Drain current and terminal charges of a HEMT from its surface potential

A high-electron-mobility transistor (HEMT) carries its current in a thin sheet of electrons under a barrier. This guide derives its drain current and its drain, source and gate charges from the potential at the two channel ends. At each "Predict", cover the lines below and try the next step yourself.

1. Premises and conventions

The channel runs from the source at x = 0 to the drain at x = L and has width W. The elementary charge is q > 0, and φt = kT/q is the thermal voltage. The premises are:

(a) The potential varies slowly along x, so the gate controls the electron sheet locally, as in a parallel-plate capacitor.
(b) The barrier has permittivity ε and thickness d and holds no mobile charge. The field below the electron sheet is taken as zero.
(c) The mobility μ and the temperature T are uniform. Gate leakage, generation, recombination and series resistance are absent.
(d) Electrons move by drift in the gradient of the surface potential ψ and by diffusion with coefficient μφt.
(e) Two subbands hold the electrons, with one valley and twofold spin.

The surface potential ψ(x) is defined so that the bottom of the potential well at the interface has electron energy −qψ. The electron quasi-Fermi energy is −qV(x), with V(0) = 0 and V(L) = Vds ≥ 0. All voltages refer to the source. Let EF be the quasi-Fermi energy measured from the well bottom. Then

EF = −qV − (−qψ), so ψ = V + EF/q. (1)

2. The gate fixes one relation

By Gauss's law, the displacement in the barrier changes linearly with the voltage across it. With Cg = ε/d, and with fixed charges and constant energy offsets collected in an off-voltage Voff,

q ns = Cg (Vgo − ψ), Vgo = Vg − Voff. (2)

Here ns is the electron number per area. Since ns > 0, ψ lies below Vgo at every point.

Equation (2) has two unknowns, ns and ψ.

Predict: what kind of relation is still missing?

It is a relation between ns and EF, which the subbands supply.

3. The subbands fix the other relation

A two-dimensional subband with effective mass m has the constant density of states m/(πħ²). Integrating it with the Fermi function from the subband bottom Ei upward gives

∫ m/(πħ²) dE / [1 + exp((E − EF)/kT)] = N ln[1 + exp((EF − Ei)/kT)], N = m kT/(πħ²).

Adding the two subbands,

ns = N { ln[1 + exp((EF − E0)/kT)] + ln[1 + exp((EF − E1)/kT)] }. (3)

In a triangular well the levels scale as the field to the power 2/3. The field is taken proportional to ns, so E0 and E1 are each a positive constant times ns^(2/3).

Write ν = ns/N, z = exp(EF/kT), A = exp(−E0/kT) and B = exp(−E1/kT). Exponentiating (3) gives

exp(ν) = (1 + Az)(1 + Bz).

Predict: can this be solved for EF when ns is known?

Yes. It is a quadratic in z, and its positive root is

z = 2(exp(ν) − 1) / { A + B + √[(A + B)² + 4AB(exp(ν) − 1)] }. (4)

Now combine (1) and (2). Since Vgo − V = (Vgo − ψ) + EF/q,

(Vgo − V)/φt = qNν/(Cg φt) + ln z(ν). (5)

Does (5) have one solution? When ν rises, exp(ν) rises while A and B fall, so z must rise to keep the product equal to exp(ν). The right side of (5) therefore increases steadily, from −∞ at ν → 0 to +∞ at ν → ∞. Exactly one ν belongs to each value of Vgo − V.

Solving (5) with V = 0 gives the source density, and with V = Vds the drain density. Equation (2) then gives the end potentials ψs and ψd. A larger V lowers the left side of (5), hence lowers ns and raises ψ. So ψd > ψs when Vds > 0.

4. The drain current

Count the current Id as positive when it enters the drain terminal. Inside the channel it then flows toward −x. Drift and diffusion together give

Id = μW [ q ns dψ/dx − φt d(q ns)/dx ]. (6)

The signs can be checked separately. A potential rising toward the drain pulls electrons to the drain, which is a positive Id. A density falling toward the drain makes them diffuse to the drain, which is positive too.

Predict: which equation removes ns from (6)?

Equation (2) does. At a fixed gate voltage, d(q ns)/dx = −Cg dψ/dx, so

Id = μW Cg (Vgo − ψ + φt) dψ/dx. (7)

The drift term contributes Vgo − ψ and the diffusion term contributes φt. In the steady state, Id is the same at every x by premise (c). Integrating (7) from source to drain,

Id L = μW Cg ∫ (Vgo − ψ + φt) dψ, from ψs to ψd,
= μW Cg [ (Vgo + φt)(ψd − ψs) − (ψd² − ψs²)/2 ].

Factor ψd² − ψs² = (ψd − ψs)(ψd + ψs), and set ψm = (ψs + ψd)/2 and ψds = ψd − ψs. The result is

Id = (μW/L) Cg (Vgo − ψm + φt) ψds. (8)

The mean of the end potentials appears because the integrand in (7) is linear in ψ.

5. What does premise (d) assume?

A different starting point is the gradient of the quasi-Fermi potential: Id = μW q ns dV/dx. By (1), dV = dψ − dEF/q, hence

Id = μW [ q ns dψ/dx − ns (dEF/dns) dns/dx ].

This agrees with (6) when ns dEF/dns = kT.

Predict: does a subband satisfy this condition at every density?

Take one subband with a fixed level. Inverting its occupation formula gives EF = Ei + kT ln(exp(ν) − 1), so

ns dEF/dns = kT ν/(1 − exp(−ν)).

This exceeds kT for every ν > 0 and tends to kT as ν → 0. With a fixed level, the two starting points thus agree in the dilute limit and differ at finite density.

For the two moving levels, expand (4) at small ν:

EF = kT ln(ν/2) + (E0 + E1)/2 + terms of higher order in ν.

Since each level varies as ns^(2/3),

ns dEF/dns = kT + (E0 + E1)/3 + terms of higher order.

The levels vanish as ns → 0, so the condition holds in the subthreshold limit here as well. At higher densities, the constant φt in (8) rests on premise (d).

6. Why the drain charge carries the weight x/L

Let the voltages now vary in time. The channel charge per length is λ = −Wq ns. Let i(x,t) be the channel current counted toward the source. Charge conservation reads

∂i/∂x = ∂λ/∂t.

The current entering the drain terminal is i(L,t). Integrating from x to L,

i(L,t) = i(x,t) + ∫ (∂λ/∂t) dx′, from x to L.

This holds for every x, so its average over the channel holds too. In the averaged double integral, the charge at x′ is counted for all x between 0 and x′.

Predict: what weight does the charge at x′ receive?

The interval has length x′, and averaging divides by L. The weight is x′/L:

i(L,t) = (1/L) ∫ i dx + d/dt ∫ (x/L) λ dx, both from 0 to L.

The first term equals (8) with the instantaneous end potentials, because (7) holds locally and its integral over x needs the end values alone. The second term is the time derivative of the drain charge

Qd = −W ∫ (x/L) q ns dx. (9)

The same steps at the source, whose terminal current is −i(0,t), give

Qs = −W ∫ (1 − x/L) q ns dx. (10)

This is the Ward-Dutton partition. The gate holds the opposite charge, Qg = −(Qd + Qs) = W ∫ q ns dx, apart from constant fixed charge. To evaluate the integrals, add the quasi-static premise: at each instant the density has the steady-state profile of the present terminal voltages.

7. Changing the variable from position to potential

The integrals run over x, but (2) gives the charge in terms of ψ. Equation (7) links the two. Define

g = Vgo − ψm, a = g + φt, δ = ψds, r = δ/a, t = (ψ − ψm)/δ.

For δ > 0, t runs from −1/2 at the source to +1/2 at the drain. Then Vgo − ψ = g − δt. Dividing (7) by (8) gives

dx/L = (a − δt) dψ/(aδ) = (1 − rt) dt. (11)

Integrating from the source,

x/L = 1/2 + r/8 + t − rt²/2. (12)

Check the ends: t = −1/2 gives 0, and t = +1/2 gives 1.

8. The gate charge

From (2) and (11),

Qg = WLCg ∫ (g − δt)(1 − rt) dt, from −1/2 to +1/2.

Predict: which powers of t survive?

The even ones, because the limits are symmetric. With ∫ dt = 1 and ∫ t² dt = 1/12,

Qg = WLCg [ g + δr/12 ],

and in the original variables

Qg = WLCg [ Vgo − ψm + ψds²/(12(Vgo − ψm + φt)) ]. (13)

9. The drain and source charges

The drain integral has the additional factor (12):

Qd = −WLCg ∫ (1/2 + r/8 + t − rt²/2)(g − δt)(1 − rt) dt.

Expand the last two factors:

(g − δt)(1 − rt) = g − (δ + gr)t + δr t².

Now collect the even powers, with ∫ t⁴ dt = 1/80:

The constant 1/2 + r/8 gives (1/2 + r/8)(g + δr/12).
The term t gives −(δ + gr)/12.
The term −rt²/2 gives −gr/24 − δr²/160.

The terms in gr cancel, because 1/8 − 1/12 − 1/24 = 0. The terms in δr² combine as 1/96 − 1/160 = 1/240. What remains is

Qd = −WLCg [ g/2 − δ/12 + δr/24 + δr²/240 ].

Restoring r = δ/a,

Qd = −WLCg [ (Vgo − ψm)/2 − ψds/12 + ψds²/(24a) + ψds³/(240a²) ], (14)
with a = Vgo − ψm + φt.

Predict: without another integral, what is Qs?

Use Qs = −Qg − Qd:

Qs = −WLCg [ (Vgo − ψm)/2 + ψds/12 + ψds²/(24a) − ψds³/(240a²) ]. (15)

Exchanging source and drain reverses the sign of ψds and turns (14) into (15), as symmetry demands. At ψds = 0 the density is uniform, and direct integration of (9) gives −WLCg g/2, in agreement with (14).

A second check uses strong accumulation at the source and an emptied drain end. Let h = Vgo − ψs be held fixed, and let φt → 0 and ψd → Vgo. Then g = a = h/2, δ = h and r = 2. Equation (13) gives Qg = (2/3)WLCg h, and (14) gives Qd = −(4/15)WLCg h. The drain then holds 2/5 of the channel charge.

10. The subthreshold limit

Lower the gate so that Vgo becomes strongly negative.

Predict: which part of Vgo − ψm + φt survives?

The left side of (5) tends to −∞, so ν → 0. By (2), Vgo − ψ = qNν/Cg then tends to zero as well. The thermal voltage remains: the current becomes diffusion. Substituting ψds = q(nS − nD)/Cg, where nS and nD are the densities at the source and drain ends,

Id → (μW/L) kT (nS − nD). (16)

Next find the densities. As ν → 0, both levels go to zero, A and B go to 1, and (4) gives z → ν/2. Equation (5) then yields

ns → 2N exp[(Vgo − V)/φt].

The factor 2 counts the two subbands, whose bottoms coincide in this limit. Inserting V = 0 and V = Vds into (16),

Id → (μW/L) 2qNφt exp(Vgo/φt) [1 − exp(−Vds/φt)]. (17)

Predict: how much gate voltage changes the current tenfold at fixed Vds?

The exponential must change by a factor of 10, so the swing is

S = φt ln 10. (18)

Neither Cg nor μ appears in S.

The charges simplify too. In (14) and (15), the terms with a in the denominator vanish relative to the linear ones. Writing g and δ through the end densities,

Qd → −qWL (nS + 2nD)/6, Qs → −qWL (2nS + nD)/6. (19)

This is what a straight-line density profile gives in (9) and (10). If nD/nS → 0 as well, the drain holds 1/3 of the channel charge.

11. Numerical illustration

Take a model HEMT of the GaN lateral kind at 300 K, with W = 100 µm, L = 1 µm and a barrier 20 nm thick. The assumed parameters are a relative permittivity of 10, an effective mass of 0.2 electron masses and a mobility of 1500 cm²/(V s). The levels E0 and E1 are assumed to be 100 meV and 170 meV at a reference density of 10¹² cm⁻², and they scale as ns^(2/3). The bias is Vgo = −0.3 V and Vds = 0.1 V.

Step 1: the scales. The thermal voltage is φt = 25.9 mV, the gate capacitance is Cg = 0.00443 F/m², and N = 2.16 × 10¹² cm⁻².

Step 2: the end densities. Solving (5) numerically at the two ends gives

nS = 3.92 × 10⁷ cm⁻², nD = 8.23 × 10⁵ cm⁻².

Step 3: the potentials. Equation (2) gives Vgo − ψs = 14.2 µV and Vgo − ψd = 0.298 µV. Their difference is ψds = 13.9 µV.

Predict: is the current here mainly drift or mainly diffusion?

The ratio of drift to diffusion in (8) is (Vgo − ψm)/φt = 2.80 × 10⁻⁴. Diffusion dominates.

Step 4: the current. Equation (8) gives Id = 23.8 nA, and the limiting formula (17) gives 24.0 nA. They agree to within one percent. Integrating μWq ns dV/dx with the full subband relation gives 23.9 nA, which agrees with (8) to within half a percent. At this bias, the two starting points of section 5 therefore lead to nearly the same current.

Step 5: the swing. The limit (18) is S = 59.5 mV per decade, within half a millivolt of 60 mV per decade. To test it on the full model, lower Vgo by this S and solve (5) again at both ends. The current from (8) falls to 2.39 nA. The average swing over this interval is 59.7 mV per decade, slightly above the limit.

The current from (8) follows the straight line of the limit (17) at strongly negative Vgo and falls increasingly below it as Vgo rises. Both currents are plotted on a logarithmic scale against Vgo, with Vds = 0.1 V, T = 300 K and the other parameters of this section held fixed. The vertical line marks the bias Vgo = −0.3 V, where the two curves nearly coincide.

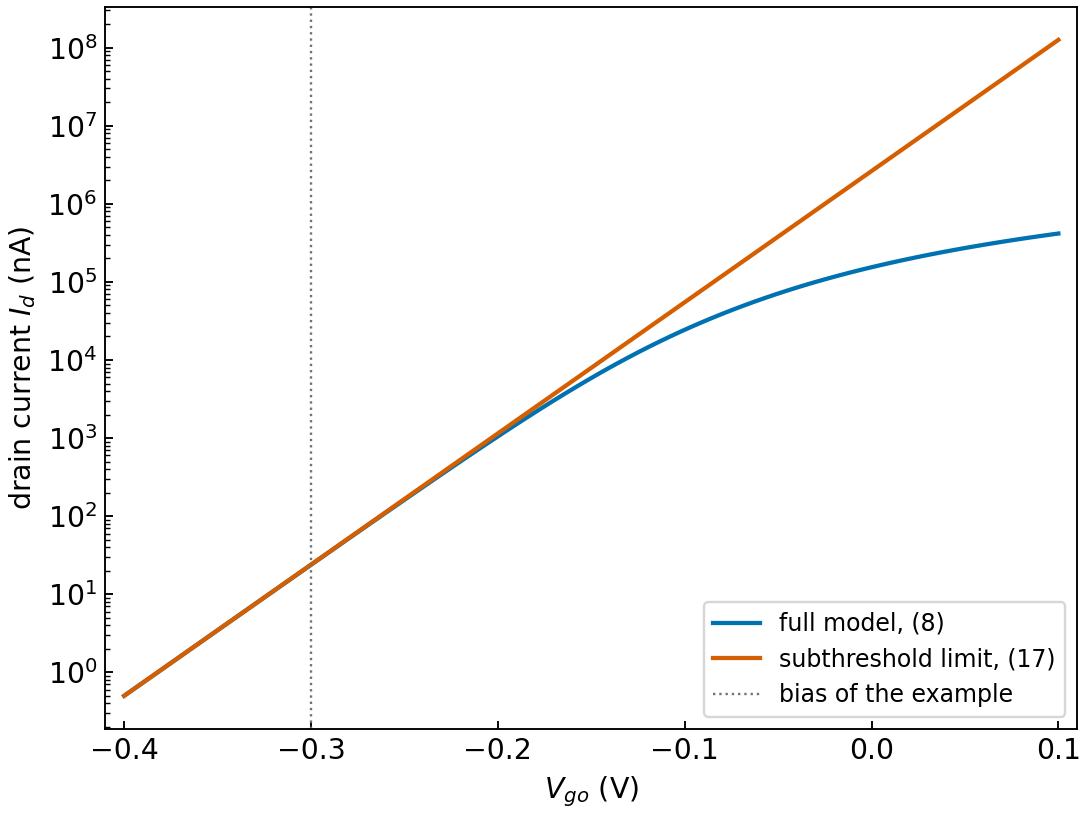

Step 6: the charges. Equations (14) and (15) give

Qd = −1.09 × 10⁻¹⁸ C, Qs = −2.11 × 10⁻¹⁸ C.

These are mean charges of the continuum model. The drain's share is Qd/(Qd + Qs) = 0.340. It lies above 1/3 because some electrons remain at the drain end.

The model thus shows the subthreshold limit in both results: a diffusion current with a swing near 60 mV per decade, and a channel charge divided between drain and source nearly as 1 to 2.